## Question

A model itinerant magnet stands for a cobalt sulfide selenide pyrite. It is isotropic, with $M$ along the field $B$, and is free to change its volume at zero applied pressure. Per unit undeformed volume,

$$F=\frac{a}{2}M^2+\frac{b_0}{4}M^4+\frac{c}{6}M^6-MB+\frac{K}{2}\omega^2-C\omega M^2 ,$$

where $\omega$ is the relative volume change and $b_0$ is the quartic coefficient at fixed volume. All coefficients are assumed:

| Coefficient | Value |
|---|---|
| $a$ | 2 × 10⁻⁴ T m/A |
| $b_0$ | -8 × 10⁻¹⁵ T m³/A³ |
| $c$ | 1.6 × 10⁻²⁵ T m⁵/A⁵ |
| $K$ | 100 GPa |
| $C$ | 0.01 T m/A |

Equilibrium means the global minimum of $F$. Does a field $B>0$ produce a first-order jump? Find $M$ at $B=$ 10 T.

## Attempt (wrong)

1. The applied pressure is zero, so set $\omega=0$ and keep $b_0$.
2. Stationarity gives $B=aM+b_0M^3+cM^5$, with slope $a+3b_0M^2+5cM^4$.
3. The slope is positive for every $M$ if $ac/b_0^2>9/20$. Here $ac/b_0^2=$ 0.500.
4. Wrong answer: there is no jump, and at 10 T the magnetisation is 5.69 × 10⁴ A/m.

## Symptom

The external pressure that balances the magnet is $-\partial F/\partial\omega=CM^2-K\omega$. In the attempted state, with $\omega=0$, it equals $CM^2=$ 32.4 MPa. The question prescribes zero.

## Faulty line

Line 1 is at fault. Zero pressure requires $\partial F/\partial\omega=0$, not $\omega=0$.

## Mended derivation

**Eliminate the volume.** From $K\omega=CM^2$, the two elastic terms add up to $-\frac{1}{2}\frac{C^2M^4}{K}$. Hence $a$ and $c$ are unchanged, while

$$b=b_0-2\,\frac{C^2}{K}.$$

This gives $b=$ −1.00 × 10⁻¹⁴ T m³/A³.

**Scale.** For $a,c>0$ and $b<0$, put $M_s=\sqrt{|b|/c}$, $m=M/M_s$, $r=ac/b^2$ and $h=B/(|b|M_s^3)$. Then

$$\frac{F}{|b|M_s^4}=f(m)-hm,\qquad f=\frac{r}{2}m^2-\frac{m^4}{4}+\frac{m^6}{6} .$$

**Condition for a jump.** For $h>0$ every global minimum has $m>0$. At a jump, two of them, $m_1<m_2$, have equal energy. Subtracting that energy leaves a sextic with two double zeros. With $s=m_1+m_2$, $p=m_1m_2$ and a constant $g$,

$$f(m)-hm+g=\tfrac16\,(m^2-sm+p)^2(m^2+\alpha m+\beta).$$

Comparing the coefficients of $m^5$, $m^3$, $m^4$, $m^2$ and $m$ in turn gives

$$\frac{\alpha}{2}=s,\quad \beta=s^2+p,\quad p=\tfrac{2}{3}s^2-\tfrac{1}{2},$$

$$3r=\tfrac{5}{3}s^4-\tfrac{3}{2}s^2+\tfrac{3}{4},\quad h=\tfrac{1}{3}s^3p .$$

Two distinct positive minima need $p>0$ and $s^2>4p$, that is, $3/4<s^2<6/5$. On this interval $r$ increases with $s^2$, from $3/16$ to $9/20$.

Conversely, for each such $r$ the last factor is $(m+s)^2+p>0$, so $m_1$ and $m_2$ are both global minima. Since $\partial(f-hm)/\partial h=-m$, raising the field favours $m_2$. The jump therefore exists exactly for

$$\boxed{3/16<ac/b^2<9/20}$$

**Zero field.** Put $u=m^2$. Nonzero stationary points obey $r-u+u^2=0$. For $r<1/4$ the larger root, $u_+=\tfrac12(1+\sqrt{1-4r})$, is a local minimum with

$$f=u_+^2\left(\tfrac14-\tfrac13u_+\right).$$

This is negative if $u_+>3/4$, that is, if $r<3/16$. The ferromagnet is thus the ground state for $ac/b^2<3/16$ and metastable for $3/16<ac/b^2<1/4$.

**Insert the model values.** Now $ac/b^2=$ 0.320, which lies between $1/4$ and $9/20$. There is a field-induced jump and no ferromagnetic minimum at zero field. Solving the relation for $r$ on the required interval,

$$s^2=9/20+(3/5)\sqrt{5r-11/16},\qquad m_2-m_1=\sqrt{2-\tfrac{5}{3}s^2}.$$

The jump occurs at $B_t=|b|M_s^3s^3p/3=$ 9.82 T and has height $M_s(m_2-m_1)=$ 1.36 × 10⁵ A/m.

At 10 T, which is above $B_t$, equilibrium lies on the upper branch of $B=aM+bM^3+cM^5$.

The plot below shows the field at the stationary points against $M$, with $b$ for zero pressure and with $b_0$ for fixed volume; $a=$ 2 × 10⁻⁴ T m/A and $c=$ 1.6 × 10⁻²⁵ T m⁵/A⁵ are the same in both. The fixed-volume curve rises throughout, whereas the zero-pressure curve bends back and meets the line $B=B_t$ three times. At this field equilibrium jumps from the first crossing to the last.

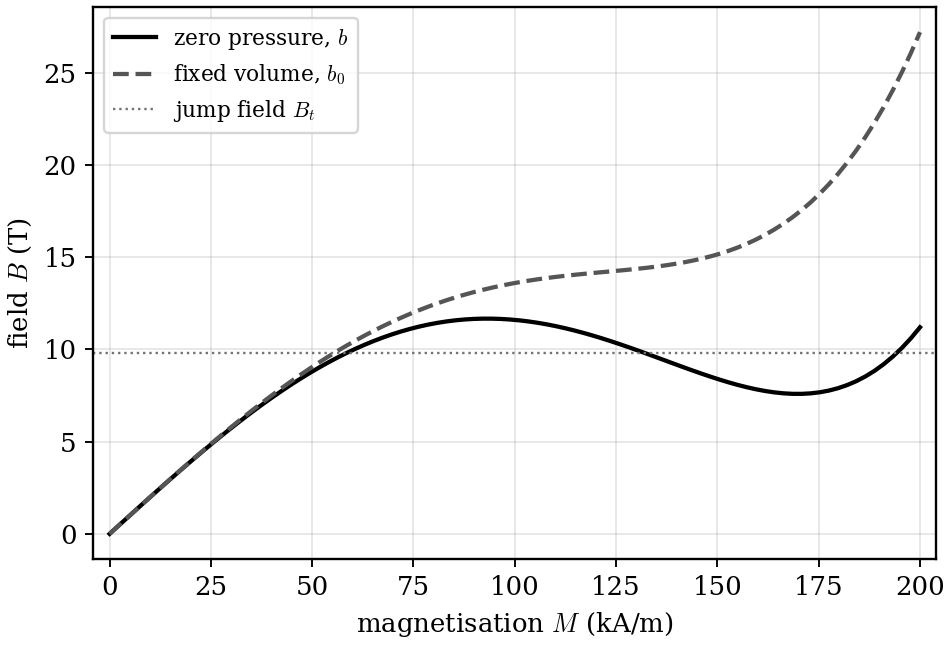

**Correct answer:** a first-order jump occurs, and at 10 T the magnetisation is 1.95 × 10⁵ A/m.

## Size of the error

| Quantity | Attempt | Mended |
|---|---|---|
| $ac/(\text{quartic coefficient})^2$ | 0.500 | 0.320 |
| Jump field | none | 9.82 T |
| $M$ at 10 T | 5.69 × 10⁴ A/m | 1.95 × 10⁵ A/m |

For this model, the slip makes the ratio too large by a factor $(b/b_0)^2=$ 1.56. It removes the transition and makes the magnetisation at 10 T too small by a factor 3.43.